Ground-state entanglement of two coupled harmonic oscillators

Premises and conventions

Two distinguishable particles of equal mass m move along a line. Their displacements u₁, u₂ and momenta p₁, p₂ obey the canonical commutation relations, and their Hamiltonian is

Ĥ = ½(p₁² + p₂²)/m + ½mω₀²(u₁² + u₂²) + ½κ(u₁ − u₂)².   (1)

Here ω₀ > 0 and κ > −mω₀²/2. Frequencies written ω or Ω are angular frequencies. The pair is in the ground state |ψ⟩ of Ĥ. The subsystems are particle 1 and particle 2, and |ψ⟩ is called entangled if it is not a product of a state of particle 1 and a state of particle 2. The reduced state of particle 1 is ρ = Tr₂|ψ⟩⟨ψ|. Its purity is μ = Tr ρ², and the entanglement entropy is S = −Tr(ρ ln ρ), with 0 ln 0 = 0. So defined, S is in nats, and S/ln 2 is the entropy in bits.

Integrals run over the whole real line, sums over n run over 0, 1, 2, …, and a zeroth power equals 1. Two standard results may be used. The first is the Gaussian integral, for a > 0:

∫ exp(−az² + bz) dz = √(π/a) exp[b²/(4a)].   (2)

The second concerns the Hermite functions φₙ(y) = (2ⁿ n! √π)^(−1/2) Hₙ(y) exp(−y²/2). They form a complete orthonormal set, they are the eigenfunctions of ½(−d²/dy² + y²) with eigenvalues n + ½, and the Hermite polynomials Hₙ in them follow from the generating function

G(y, s) = exp(−y²/2 + 2ys − s²) = Σₙ Hₙ(y) exp(−y²/2) sⁿ/n!.   (3)

Problem 1. Normal modes

Separate Ĥ into two independent oscillators. Give their frequencies, the ground-state energy and the normalised ground-state wave function.

Solution. Define

Q₊ = (u₁ + u₂)/√2,  Q₋ = (u₁ − u₂)/√2,
P₊ = (p₁ + p₂)/√2,  P₋ = (p₁ − p₂)/√2.

The same orthogonal matrix acts on positions and momenta, so the commutation relations are preserved and the Jacobian has modulus 1. Orthogonality also gives u₁² + u₂² = Q₊² + Q₋² and p₁² + p₂² = P₊² + P₋². Since (u₁ − u₂)² = 2Q₋², equation (1) becomes

Ĥ = [½P₊²/m + ½mω₊²Q₊²] + [½P₋²/m + ½mω₋²Q₋²],

with

ω₊ = ω₀,  ω₋ = √(ω₀² + 2κ/m).   (4)

The subscript + labels the in-phase mode and − the out-of-phase mode, whichever frequency is higher. The premise on κ makes ω₋ real and positive.

The two brackets commute, and each is a harmonic oscillator with a nondegenerate ground state. The ground state of the pair is therefore nondegenerate, has the energy ½ħ(ω₊ + ω₋), and is the product of two Gaussians:

Ψ = [m²ω₊ω₋/(π²ħ²)]^(1/4) exp[−m(ω₊Q₊² + ω₋Q₋²)/(2ħ)].   (5)

This is a product with respect to the two modes. Entanglement was defined with respect to the two particles, so the next step is to return to u₁ and u₂.

Problem 2. The ground state in particle coordinates

Introduce

Ω = √(ω₊ω₋),  ℓ = √[ħ/(mΩ)],  r = √(ω₋/ω₊),

and the scaled coordinates y₁ = u₁/ℓ and y₂ = u₂/ℓ.

(a) Write the ground state as a normalised function of y₁ and y₂.
(b) Decide when it is entangled.
(c) Express its coefficients through t = (r − 1)/(r + 1).

Solution. (a) The definitions give ω₊ = Ω/r and ω₋ = Ωr. The prefactor in (5) equals 1/(ℓ√π). The function normalised with respect to dy₁ dy₂ is ψ = ℓΨ, that is,

ψ(y₁, y₂) = π^(−1/2) exp[−(y₁ + y₂)²/(4r) − r(y₁ − y₂)²/4].

Expanding the squares gives

ψ(y₁, y₂) = π^(−1/2) exp[−½A(y₁² + y₂²) + By₁y₂],   (6)

where

A = ½(r + 1/r) = ½(ω₊ + ω₋)/Ω,
B = ½(r − 1/r) = ½(ω₋ − ω₊)/Ω.   (7)

These coefficients obey A² − B² = 1, so A ≥ 1.

(b) The function ψ is positive everywhere. If it is a product, ln ψ is a function of y₁ plus a function of y₂, and the mixed derivative ∂²(ln ψ)/∂y₁∂y₂ vanishes. By (6) this derivative equals B, so a product state requires B = 0. Conversely, (6) factorises when B = 0. The ground state is thus a product for ω₊ = ω₋, which means κ = 0, and is entangled for every other allowed κ.

(c) In terms of the frequencies,

t = (√ω₋ − √ω₊)/(√ω₋ + √ω₊),   (8)

so −1 < t < 1, and t has the sign of κ. Inserting r = (1 + t)/(1 − t) into (7) gives

A = (1 + t²)/(1 − t²),  B = 2t/(1 − t²).

Three consequences will be needed:

2/(A + 1) = 1 − t²,  B/(A + 1) = t,  B²/(A + 1) = A − 1.   (9)

Problem 3. The reduced state and its purity

Calculate the kernel ρ(y, y′) of the reduced state in the scaled coordinate. Check its trace, and find the purity by direct integration.

Solution. The wave function is real, so the partial trace is

ρ(y, y′) = ∫ ψ(y, z) ψ(y′, z) dz
= (1/π) exp[−½A(y² + y′²)] ∫ exp[−Az² + B(y + y′)z] dz.

Equation (2) with a = A and b = B(y + y′) gives

ρ(y, y′) = (πA)^(−1/2) exp[−½A(y² + y′²) + ¼B²(y + y′)²/A].

Now write y² + y′² = ½[(y + y′)² + (y − y′)²]. The coefficient of (y + y′)² in the exponent becomes ¼(B² − A²)/A = −¼A⁻¹, and hence

ρ(y, y′) = (πA)^(−1/2) exp[−¼(y + y′)²/A − ¼A(y − y′)²].   (10)

On the diagonal, ρ(y, y) = (πA)^(−1/2) exp(−y²/A). By (2) its integral is 1, as the trace of a density operator must be.

The kernel is real and symmetric, so Tr ρ² is the double integral of its square. In the rotated variables ξ = (y + y′)/√2 and η = (y − y′)/√2 the integral factorises:

μ = (πA)⁻¹ ∫ exp(−ξ²/A) dξ ∫ exp(−Aη²) dη
= (πA)⁻¹ √(πA) √(π/A) = 1/A.

With (7) this reads

μ = 2√(ω₊ω₋)/(ω₊ + ω₋).   (11)

The purity is the geometric mean of the mode frequencies divided by their arithmetic mean. It equals 1 for equal frequencies and is less than 1 for unequal ones, in agreement with Problem 2(b).

Problem 4. The Schmidt decomposition and the spectrum of ρ

Regard ψ as the kernel of an integral operator K, defined by (Kf)(y) = ∫ ψ(y, z) f(z) dz.

(a) Apply K to the generating function (3), and deduce the eigenfunctions and eigenvalues of K.
(b) Obtain the Schmidt decomposition of ψ and the eigenvalues of ρ.
(c) Find the largest squared overlap of ψ with a normalised product state.

Solution. (a) Collecting the terms that contain z gives

∫ ψ(y, z) G(z, s) dz = π^(−1/2) exp(−½Ay² − s²) ∫ exp[−½(A + 1)z² + 2(s + ½By)z] dz.

By (2), the right side equals

√[2/(A + 1)] exp{−½Ay² − s² + 2(s + ½By)²/(A + 1)}.

Use (9) term by term. The prefactor is √(1 − t²). In the exponent,

the coefficient of y² is −½A + ½(A − 1) = −½,
the coefficient of ys is 2B/(A + 1) = 2t,
the coefficient of s² is −1 + 2/(A + 1) = −t².

The exponent is therefore that of G with s replaced by ts:

∫ ψ(y, z) G(z, s) dz = √(1 − t²) G(y, ts).   (12)

The Gaussian decay of the integrand permits differentiation with respect to s under the integral. Differentiating n times at s = 0 picks out Hₙ(z) exp(−z²/2) on the left and tⁿ Hₙ(y) exp(−y²/2) on the right. After normalisation,

Kφₙ = √(1 − t²) tⁿ φₙ.   (13)

Since the φₙ are complete, this diagonalises K.

(b) For fixed y₁, expand ψ(y₁, y₂) in the functions φₙ(y₂). The nth coefficient is ∫ ψ(y₁, z) φₙ(z) dz = (Kφₙ)(y₁), which (13) supplies. Thus

ψ(y₁, y₂) = √(1 − t²) Σₙ tⁿ φₙ(y₁) φₙ(y₂).   (14)

This is a Schmidt decomposition: a single sum over products of orthonormal functions. For t < 0 the factor (−1)ⁿ can be absorbed into φₙ(y₂), which makes all coefficients positive.

In the trace over particle 2, orthonormality removes the terms with different indices, leaving ρ = Σₙ λₙ |φₙ⟩⟨φₙ| with

λₙ = (1 − x)xⁿ,  x = t² = [(√ω₊ − √ω₋)/(√ω₊ + √ω₋)]².   (15)

Because 0 ≤ x < 1, the geometric series converges and Σₙ λₙ = 1. Equation (14) is symmetric in the particles, so the reduced state of particle 2 has the same eigenvalues. For κ ≠ 0 every λₙ is positive, and the Schmidt decomposition has infinitely many terms.

(c) Let the normalised factors of a product state have the coefficients aₙ and bₙ in the basis φₙ. By (14), the modulus of the overlap is

√(1 − x) |Σₙ tⁿ aₙ* bₙ*| ≤ √(1 − x) Σₙ |aₙ| |bₙ| ≤ √(1 − x).

The first step uses |t| < 1 and the second the Cauchy–Schwarz inequality. The product φ₀(y₁)φ₀(y₂) attains the bound, so the largest squared overlap is λ₀ = 1 − x.

Problem 5. The entanglement entropy

From the spectrum (15), calculate the mean index n̄ = Σₙ nλₙ, the entropy S, and Tr ρᵏ for k > 0. Recover the purity.

Solution. Take 0 < x < 1. Differentiating Σₙ xⁿ = 1/(1 − x) and multiplying by x gives Σₙ nxⁿ = x/(1 − x)². Hence

n̄ = x/(1 − x) = ½(A − 1),   (16)

where the second form follows from A = (1 + x)/(1 − x).

The logarithm of the eigenvalue is linear in n, namely ln λₙ = ln(1 − x) + n ln x. Therefore

S = −Σₙ λₙ ln λₙ = −ln(1 − x) − n̄ ln x,

and with (16),

S = −ln(1 − x) − x ln(x)/(1 − x).   (17)

As x → 0 this tends to 0, the entropy of the product state. Substituting x = n̄/(n̄ + 1) gives the equivalent form

S = (n̄ + 1) ln(n̄ + 1) − n̄ ln n̄.   (18)

The powers of the eigenvalues form another geometric series:

Tr ρᵏ = (1 − x)ᵏ Σₙ (xᵏ)ⁿ = (1 − x)ᵏ/(1 − xᵏ).

For k = 2 this is

μ = (1 − x)/(1 + x) = 1/A.   (19)

The spectrum thus reproduces the purity (11), which was found in Problem 3 without diagonalising ρ.

Problem 6. Dependence on the coupling

Let g = κ/(mω₀²), so that g > −½.

(a) Show that S depends on the frequencies through their ratio, is unchanged when they are exchanged, and increases with |ln(ω₋/ω₊)|.
(b) Find the leading behaviour of S and μ for g → 0 and for g → ∞.
(c) Find the ratio ω₋/ω₊ > 1 at which the entropy is one bit.

Solution. (a) The definition of t can be written t = tanh(½ ln r). With (4) it follows that

x = tanh²[¼ ln(ω₋/ω₊)] = tanh²[⅛ ln(2(g + ½))].   (20)

So x is fixed by the frequency ratio. It is an even function of ln(ω₋/ω₊) and increases with the modulus of this logarithm. Differentiation of (17) gives

dS/dx = −ln(x)/(1 − x)²,

which is positive for 0 < x < 1. Hence S has the three properties claimed. By (19), μ decreases as x increases.

(b) Let the sign ∼ mean that the ratio of the two sides tends to 1. For g → 0, equation (20) gives x ∼ g²/16. For x → 0, equation (17) gives S ∼ x(1 − ln x), and (19) gives 1 − μ ∼ 2x. Together these yield

S ∼ (g²/16)[1 + ln(16/g²)],  1 − μ ∼ g²/8.

For g → ∞, both r → ∞ and x → 1. Since 1 − x = 4r/(r + 1)², the first term of (17) differs from ln(r/4) by 2 ln(1 + 1/r), which tends to 0. The second term tends to 1 by l'Hôpital's rule. Consequently

S − ½ ln(ω₋/ω₊) → 1 − ln 4,  μ ∼ 2√(ω₊/ω₋).

The entropy grows without bound, logarithmically in the frequency ratio.

This logarithmic growth shows as two straight wings when S, from (17) and (20), is plotted against ω₋/ω₊ on a logarithmic axis. The curve vanishes at ω₋ = ω₊, is symmetric under exchange of the frequencies, and on both sides approaches the asymptote ½|ln(ω₋/ω₊)| + 1 − ln 4 from above. The horizontal line marks the entropy of one bit sought in part (c), and the point well below it marks the ratio √3 of the two trapped ions of Problem 8.

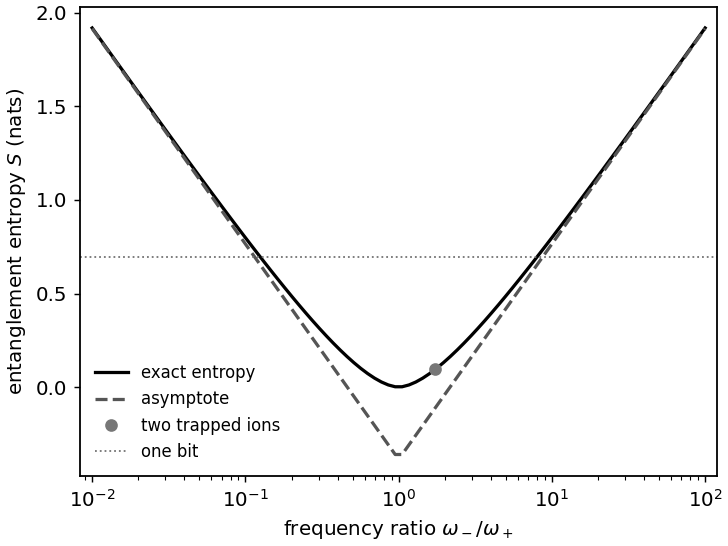

(c) As x runs from 0 to 1, S rises continuously and strictly from 0 to infinity, so S = ln 2 has a single root. Solving (17) numerically gives x = 0.2271. Inverting (15) for ω₋ > ω₊ then gives

ω₋/ω₊ = [(1 + √x)/(1 − √x)]² = 7.96,

which by (4) corresponds to g = 31.2.

Problem 7. Measurements on the single oscillators

(a) Calculate the standard deviations Δu and Δp of one particle's position and momentum, and the correlation coefficient of the two positions. Relate ΔuΔp to the purity.
(b) For κ ≠ 0, show that ρ is the Gibbs state of an oscillator of frequency Ω. Find its temperature parameter, and the joint distribution of the numbers of quanta of the two particles.
(c) Find the mean number of quanta of particle 1 when they are defined with an arbitrary reference frequency ω > 0.

Solution. (a) In the state (5) the modes are independent, and all mean positions and momenta vanish. Each mode has ⟨Q²⟩ = ½ħ/(mω) and ⟨P²⟩ = mħω/2 with its own frequency, and the cross terms ⟨Q₊Q₋⟩ and ⟨P₊P₋⟩ are zero. Inverting the transformation of Problem 1 gives

⟨u₁²⟩ = ⟨u₂²⟩ = ¼(ħ/m)(1/ω₊ + 1/ω₋) = ½Aℓ²,
⟨p₁²⟩ = ⟨p₂²⟩ = ¼mħ(ω₊ + ω₋) = ½Aħ²/ℓ²,
⟨u₁u₂⟩ = ¼(ħ/m)(1/ω₊ − 1/ω₋) = ½Bℓ².   (21)

The correlation coefficient of the positions is

⟨u₁u₂⟩/⟨u₁²⟩ = B/A = (ω₋ − ω₊)/(ω₋ + ω₊),   (22)

and the uncertainty product of one particle is

ΔuΔp = ½ħA = ħ/(2μ).   (23)

Within the premises, the two variances of a single particle therefore determine μ, then x = (1 − μ)/(1 + μ), and then S. The product exceeds the Heisenberg bound ħ/2 whenever the ground state is entangled.

(b) Define the one-particle operator

ĥ(ω) = ½p₁²/m + ½mω²u₁².

For ω = Ω it equals ½ħΩ(−d²/dy₁² + y₁²), with eigenfunctions φₙ(y₁) and eigenvalues ħΩ(n + ½). Its Gibbs state at temperature T is diagonal in the φₙ, and successive weights have the ratio exp[−ħΩ/(k_B T)], where k_B is Boltzmann's constant. By (15), ρ is diagonal in the same basis with the ratio x. Both operators have unit trace, so they coincide when

T = ħΩ/[k_B ln(1/x)].   (24)

This T is a parameter of the reduced state; the pair as a whole remains in its pure ground state.

Now let the number of quanta of frequency Ω be measured on each particle. By (14) and the Born rule, the result (n, n′) has probability λₙ if n′ = n and probability zero otherwise. Each outcome is random, with the mean n̄ of (16), and the two outcomes agree.

(c) The mean number is N(ω) = ⟨ĥ(ω)⟩/(ħω) − ½. Inserting (21) gives

N(ω) = ¼A(ω/Ω + Ω/ω) − ½.   (25)

The bracket has its minimum value 2 at ω = Ω, where N = ½(A − 1) = n̄. The Schmidt basis is thus the oscillator basis in which the mean number of quanta is least, and it is this least value that enters (18). For ω = ω₀ = Ω/r the bracket equals r + 1/r, which is twice A, so

N(ω₀) = ½(A² − 1) = (A + 1)n̄.   (26)

Problem 8. Two ions in a harmonic trap

Model two ions as point charges +e of mass m, constrained to the trap axis z, each in the static potential ½mω₀²z². Label them by their order, z₁ < z₂, and treat them as the distinguishable subsystems 1 and 2. With C = e²/(4πε₀) in SI units, the potential energy is

V = ½mω₀²(z₁² + z₂²) + C/(z₂ − z₁).

Find the equilibrium separation d. Expand V about the equilibrium to second order, give the remainder, and determine κ and the mode ratio.

Solution. The equilibrium conditions are

mω₀²z₁ + C/(z₂ − z₁)² = 0,  mω₀²z₂ − C/(z₂ − z₁)² = 0.

Their sum gives z₁ + z₂ = 0, so z₁ = −d/2 and z₂ = d/2. Either condition then becomes ½mω₀²d = C/d², or

d = [C/(½mω₀²)]^(1/3).   (27)

Put z₁ = −d/2 + u₁, z₂ = d/2 + u₂ and w = u₂ − u₁. The trap energy is

¼mω₀²d² + ½mω₀²dw + ½mω₀²(u₁² + u₂²),

and the Coulomb energy satisfies the identity

C/(d + w) = C/d − Cw/d² + Cw²/d³ − Cw³/[d³(d + w)].

The terms linear in w cancel by (27), and the same equation gives C/d³ = ½mω₀². Hence

V = ¾mω₀²d² + ½mω₀²(u₁² + u₂²) + ½mω₀²w² − ½mω₀²w³/(d + w).   (28)

The last term is the remainder. Its ratio to the quadratic coupling term ½mω₀²w² is −w/(d + w).

The harmonic model is defined by dropping this remainder and letting u₁ and u₂ range over the whole real line. Apart from a constant, its Hamiltonian is (1) with κ = mω₀², that is, g = 1. Equation (4) then gives

ω₊ = ω₀,  ω₋ = √3 ω₀.   (29)

The in-phase mode is the centre-of-mass motion and the out-of-phase mode is the stretching motion. The mass, the charge and the trap frequency have all cancelled from their ratio.

Problem 9. Axial motion of two ⁴⁰Ca⁺ ions

Two ⁴⁰Ca⁺ ions, each of given mass m = 39.96 amu, are in the ground state of the harmonic model of Problem 8. Take an assumed axial trap frequency ω₀/(2π) = 1 MHz; the dimensional results below belong to this model trap.

(a) Find x, the first four eigenvalues of ρ, the entropy and the purity.
(b) Find the frequencies and lengths of the problem. Evaluate the relative size of the remainder in (28) at one standard deviation of w.
(c) Describe the results of measurements on the ions.
(d) Decide how the entanglement changes with the trap frequency.

Solution. (a) By (29), r = 3^(1/4) = 1.3161, and (8) gives t = 0.1365. From (15),

x = [(3^(1/4) − 1)/(3^(1/4) + 1)]² = 0.01862.

The eigenvalues and their contributions to the entropy are:

n = 0:  λ₀ = 0.9814,  −λ₀ ln λ₀ = 0.01845
n = 1:  λ₁ = 0.01828,  −λ₁ ln λ₁ = 0.07315
n = 2:  λ₂ = 3.404 × 10⁻⁴,  −λ₂ ln λ₂ = 0.002718
n = 3:  λ₃ = 6.339 × 10⁻⁶,  −λ₃ ln λ₃ = 7.588 × 10⁻⁵

The closed form (17) gives

S = 0.09439 nats = 0.1362 bits,

of which the terms with n ≥ 4 together contribute 1.9 × 10⁻⁶ nats. The entropy is less than one bit, as Problem 6 requires, since √3 lies below the ratio 7.96 found there. From (11),

μ = 2·3^(1/4)/(1 + √3) = 0.9634.

By Problem 4(c), no product state of the two ions has a squared overlap with the ground state greater than 0.9814.

(b) The stretching mode has ω₋/(2π) = 1.732 MHz. The Schmidt basis belongs to the frequency Ω = 3^(1/4) ω₀, so Ω/(2π) = 1.316 MHz. Equation (27) and the definition of ℓ give

d = 5.61 μm,  ℓ = 13.9 nm.

With A = 1/μ = 1.038, equation (21) gives each ion the position spread

Δu = ℓ√(A/2) = 9.99 nm.

The same equation gives ⟨w²⟩ = 2⟨u₁²⟩ − 2⟨u₁u₂⟩ = (A − B)ℓ² = ℓ²/r. The separation therefore has the standard deviation Δw = 12.1 nm. At w = ±Δw, the ratio of the remainder to the quadratic coupling term has a modulus of at most

Δw/(d − Δw) = 0.0022.

(c) By (22), the positions of the two ions have the correlation coefficient

(√3 − 1)/(√3 + 1) = 2 − √3 = 0.268.

It is positive because the stretching mode has the higher frequency and hence the smaller position variance. By (23), the uncertainty product of either ion is 1.038 times ħ/2.

Suppose that the quanta of frequency Ω are counted on both ions. Both counts are zero with probability 0.9814; with the remaining probability x = 0.01862 they are nonzero and equal. The mean count per ion is n̄ = 0.0190 by (16). If the quanta are defined with the trap frequency ω₀, the mean is N(ω₀) = 0.0387 by (26). By Problem 7(b), the reduced state of either ion is the Gibbs state of an oscillator of frequency Ω. Its temperature parameter, by (24), is

T = 1.59 × 10⁻⁵ K.

(d) The dimensional quantities scale as d ∝ ω₀^(−2/3), ℓ ∝ ω₀^(−1/2) and T ∝ ω₀. The eigenvalues (15) depend on the ratio ω₋/ω₊, which (29) fixes at √3 for every ω₀ and m. Within the harmonic model, changing the trap frequency therefore leaves the ground-state entanglement unchanged: the axial motion of the two ⁴⁰Ca⁺ ions has the entanglement entropy S = 0.136 bits, and each ion has the purity μ = 0.963.